Dear colleague,

An oxide film of thickness $x$ takes $RT\ln(1+kx/D)$ per mole of O₂ from the driving force of oxidation, and the interface reaction receives the rest. The concentration drops split in proportion to the transport resistances, but the free energy does not. The problems below derive both divisions and apply them to a thin oxide on Si(100).

## Premises and conventions

The reaction is

$$\mathrm{Si}+\mathrm{O_2}\rightarrow\mathrm{SiO_2},$$

and all molar energies refer to one mole of O₂. The coordinate $z$ runs from the gas surface of the oxide, $z=0$, to the silicon interface, $z=x$. The flux $J$ is positive towards silicon.

Oxygen crosses the oxide as dissolved O₂ with concentration $C(z)$ and constant diffusivity $D$, and it reacts at the interface alone. The gas is ideal, and Henry's law $C=Hp$ holds with constant $H$. The gas-side resistance is set to zero, so the oxide surface is in equilibrium with the gas and has $C(0)=C_0=Hp$.

Temperature is uniform. Silicon and its oxide are pure, unstressed phases of unit activity, with chemical potentials taken as independent of the gas pressure. The affinity is

$$A=\mu_{\mathrm{Si}}+\mu_{\mathrm{O_2}}^{\mathrm{gas}}-\mu_{\mathrm{SiO_2}}
=A^\circ+RT\ln\frac{p}{p^\circ},$$

which is positive when oxidation lowers the Gibbs energy. "Dissipation" means the loss of Gibbs energy, equal to $T$ times the entropy produced.

## Problem 1: What concentration reaches the interface?

The interface reaction is first order and irreversible, $J=kC_i$, where $C_i=C(x)$ and $k$ has the dimension of a velocity. Find $C_i$ and $J$ in the steady state.

**Solution.** In the steady state no O₂ accumulates inside the film, so $J$ is the same at every $z$. Fick's law $J=-D\,dC/dz$ then gives a straight profile,

$$C(z)=C_0-\frac{Jz}{D},\qquad J=\frac{D(C_0-C_i)}{x}.$$

Equating this flux to $kC_i$ gives

$$C_i=\frac{C_0}{1+\varphi},\qquad J=\frac{kC_0}{1+\varphi},\qquad
\varphi=\frac{kx}{D}=\frac{x}{\ell},\qquad \ell=\frac{D}{k}.$$

The number $\varphi$ is the ratio of the diffusion resistance $x/D$ to the reaction resistance $1/k$. The oxide therefore carries the fraction

$$\frac{C_0-C_i}{C_0}=\frac{\varphi}{1+\varphi}$$

of the total resistance. At $x=\ell$ the two resistances are equal and $C_i=C_0/2$.

## Problem 2: How much free energy does the oxide dissipate?

Find the dissipation at each depth, then the total per mole of O₂ that crosses the film.

**Solution.** By Henry's law, dissolved O₂ at concentration $C$ is in equilibrium with gas at pressure $C/H$. Its chemical potential is therefore

$$\mu(z)=\mu^\circ+RT\ln\frac{C(z)}{Hp^\circ}.$$

A flux $J$ descending this potential dissipates, per unit volume and time,

$$w(z)=-J\frac{d\mu}{dz}=-\frac{JRT}{C}\frac{dC}{dz}=\frac{RT\,J^2}{D\,C(z)}.$$

The flux is uniform while $C$ falls towards silicon, so $w$ rises towards silicon. Its value at the interface is $1+\varphi$ times its value at the gas surface.

Integration over the film gives the dissipation per unit area and time:

$$\int_0^x w\,dz=-JRT\int_{C_0}^{C_i}\frac{dC}{C}=JRT\ln\frac{C_0}{C_i}.$$

Division by $J$ and the result of Problem 1 give the oxide's share per mole of O₂,

$$\boxed{\Delta\mu_{\mathrm{ox}}=RT\ln\left(1+\frac{kx}{D}\right).}$$

The logarithm is what separates the energy balance from the resistance balance. A film with $x=\ell$ removes half of the concentration, but it costs $RT\ln2$ whatever the value of $A$.

## Problem 3: What remains at the interface?

Find the affinity of the interface reaction, and find which share changes when you change the O₂ pressure at fixed $T$, $x$, $D$ and $k$.

**Solution.** The reaction takes its O₂ at the potential $\mu(x)$, so its affinity is

$$A_i=\mu_{\mathrm{Si}}+\mu(x)-\mu_{\mathrm{SiO_2}}
=A-\left[\mu(0)-\mu(x)\right].$$

Equilibrium at the gas surface makes $\mu(0)=\mu_{\mathrm{O_2}}^{\mathrm{gas}}$, so no energy is lost there. Hence

$$\boxed{A_i=A^\circ+RT\ln\frac{p}{p^\circ}-RT\ln\left(1+\frac{kx}{D}\right).}$$

The same expression follows from an effective interface pressure $p_i=p/(1+\varphi)$ inserted into the formula for $A$.

The pressure appears in $A_i$ and is absent from $\Delta\mu_{\mathrm{ox}}$. If you reduce $p$ tenfold, the flux falls tenfold, the oxide's share per mole stays the same, and the interface loses $RT\ln10$ per mole.

## Problem 4: What does the word "irreversible" assume?

The boxed share grows without bound as $x$ increases, whereas the available affinity is finite. Include the reverse reaction through $J=k(C_i-C_e)$ and find the corrected division for $A>0$.

**Solution.** The net rate must vanish when the interface affinity vanishes. This fixes the equilibrium concentration:

$$C_e=\varepsilon C_0,\qquad \varepsilon=e^{-A/RT}.$$

Equating $D(C_0-C_i)/x$ to $k(C_i-C_e)$ gives

$$C_i=C_0\,\frac{1+\varphi\varepsilon}{1+\varphi},$$

and therefore

$$\Delta\mu_{\mathrm{ox}}^{\mathrm{rev}}=RT\ln\frac{1+\varphi}{1+\varphi\varepsilon},
\qquad A_i^{\mathrm{rev}}=A-\Delta\mu_{\mathrm{ox}}^{\mathrm{rev}}.$$

As $\varphi\to\infty$ the oxide's share tends to $RT\ln(1/\varepsilon)=A$, so it no longer outgrows the supply. The irreversible formula exceeds the corrected one by

$$RT\ln(1+\varphi\varepsilon)<RT\,\varphi\varepsilon.$$

Since $\ln(1+\varphi)>\varphi/(1+\varphi)$, this excess is less than the fraction $\varepsilon(1+\varphi)$ of the irreversible share $RT\ln(1+\varphi)$. The simpler formula may thus be used when $\varepsilon(1+\varphi)\ll1$.

The corrected law also tells you when oxide and interface take equal shares. Setting $\Delta\mu_{\mathrm{ox}}^{\mathrm{rev}}=A/2$ requires

$$\frac{1+\varphi}{1+\varphi\varepsilon}=\varepsilon^{-1/2},
\qquad\text{so}\qquad \varphi=\varepsilon^{-1/2},\qquad
x_{1/2}=\ell\,e^{A/(2RT)}.$$

Equal resistances occur at $x=\ell$, whereas equal energy shares occur at a thickness larger by the factor $e^{A/(2RT)}$.

## Problem 5: How does the oxide's share develop during growth?

Return to the irreversible law. Let the film grow from zero thickness at constant $T$, $p$, $D$ and $k$, slowly enough that each thickness has its steady profile. Neglect the O₂ stored in solution against the O₂ bound as oxide. Find (a) the thickness at which the oxide dissipates most power per area, and (b) its mean share per mole over the whole growth.

**Solution.** (a) The power per area is the flux times the share per mole:

$$P_{\mathrm{ox}}=J\,\Delta\mu_{\mathrm{ox}}
=RT\,kC_0\,\frac{\ln(1+\varphi)}{1+\varphi}.$$

Its derivative with respect to $\varphi$ has the sign of $1-\ln(1+\varphi)$, which changes from positive to negative at $\varphi=e-1$. The maximum is therefore at

$$x_*=(e-1)\,\ell,\qquad P_{\mathrm{ox}}^{\max}=\frac{RT\,kC_0}{e}.$$

At this thickness the oxide's share is $RT$ per mole. A thicker film takes more energy from each mole but passes so few moles that its power declines.

(b) Each formula unit of SiO₂ binds one O₂ molecule, so equal increments of thickness consume equal amounts of O₂ at constant molar volume. The mean over moles is then a mean over thickness:

$$\overline{\Delta\mu}_{\mathrm{ox}}
=\frac{RT}{\varphi}\int_0^{\varphi}\ln(1+s)\,ds
=RT\left[\left(1+\frac1\varphi\right)\ln(1+\varphi)-1\right],$$

where $\varphi$ belongs to the final thickness. Because the logarithm is concave and starts from zero, this mean exceeds half of the final share.

## Problem 6: The thin oxide in dry O₂

Apply the results to a model SiO₂ film of 10 nm on Si(100), in dry O₂ at 900 °C and 100 kPa. Take the standard pressure as $p^\circ$ = 100 kPa. The model has an assumed length $\ell=D/k$ of 120 nm and an assumed standard affinity $A^\circ$ of 700 kJ/mol at this temperature.

**Solution.** The temperature is 1173.15 K, which gives $RT$ = 9.75 kJ/mol. Since $p=p^\circ$, the total affinity $A$ equals $A^\circ$. The resistance ratio is

$\varphi=x/\ell$ = 0.0833.

The oxide's share is

$\Delta\mu_{\mathrm{ox}}=RT\ln(1+\varphi)$ = 0.781 kJ/mol,

and the interface keeps

$A_i=A-\Delta\mu_{\mathrm{ox}}$ = 699.22 kJ/mol.

The same calculation for two thicker films, with unchanged $\ell$ and $A$, shows how the two balances separate:

| Thickness (nm) | Oxide's part of the resistance (%) | Oxide's share of the affinity (kJ/mol) | Oxide's part of the affinity (%) |
|---:|---:|---:|---:|
| 10 | 7.69 | 0.781 | 0.112 |
| 100 | 45.5 | 5.91 | 0.845 |
| 1000 | 89.3 | 21.8 | 3.11 |

In the thickest of these films the oxide carries more than half of the resistance, yet the interface still keeps more than nine tenths of the affinity. Dividing $A$ in proportion to the resistances would assign 53.8 kJ/mol to the thinnest oxide, in place of the 0.781 kJ/mol found above.

The oxide's part of the resistance is compared with its part of the affinity in the plot, as functions of thickness on logarithmic axes, at 900 °C and 100 kPa with $\ell$ = 120 nm and $A^\circ$ = 700 kJ/mol. Well below $\ell$ both parts grow almost in proportion to $x$, with the affinity curve far below the resistance curve. Beyond $\ell$ the part of the resistance levels off, while the part of the affinity keeps rising slowly and remains small throughout the plotted range.

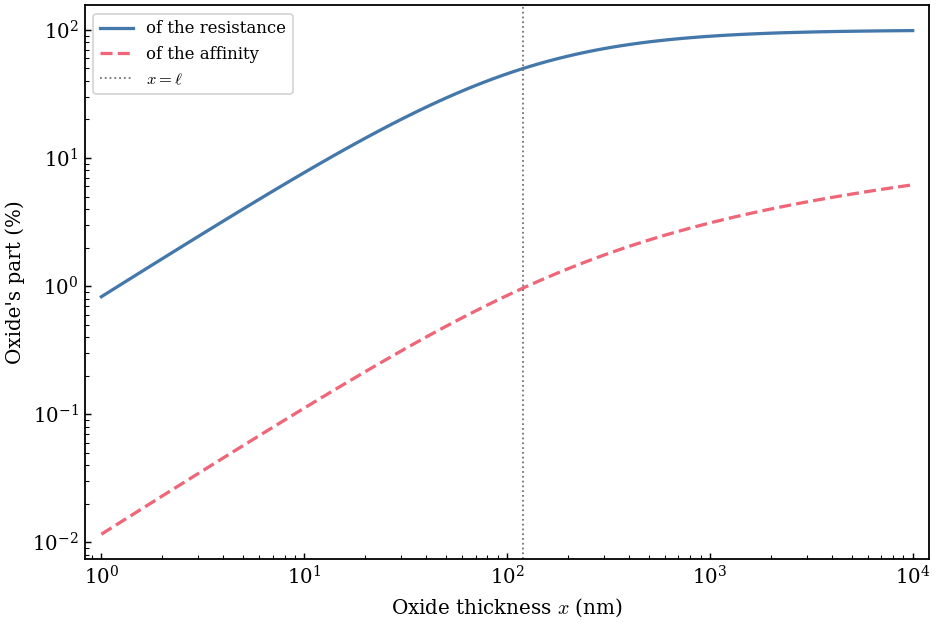

**Check of irreversibility.** For the thinnest film, the bound $RT\varphi\varepsilon$ from Problem 4 is 5.5 × 10⁻²⁹ J/mol. The reverse reaction therefore leaves the printed shares unchanged. Equal energy shares would require the model to be extended to $x_{1/2}$ = 4.6 × 10⁸ m.

**Growth history.** If the film grew from zero thickness under these conditions, its oxide took on average 0.396 kJ/mol. The power dissipated in the oxide would peak at $x_*$ = 206 nm, so at 10 nm it is still rising with thickness.

**Pressure change.** Reducing the O₂ pressure tenfold at this thickness lowers the interface affinity by 22.5 kJ/mol and leaves the oxide's share at 0.781 kJ/mol. In this model, the tenfold pressure change thus takes more affinity from the interface than the whole oxide film does.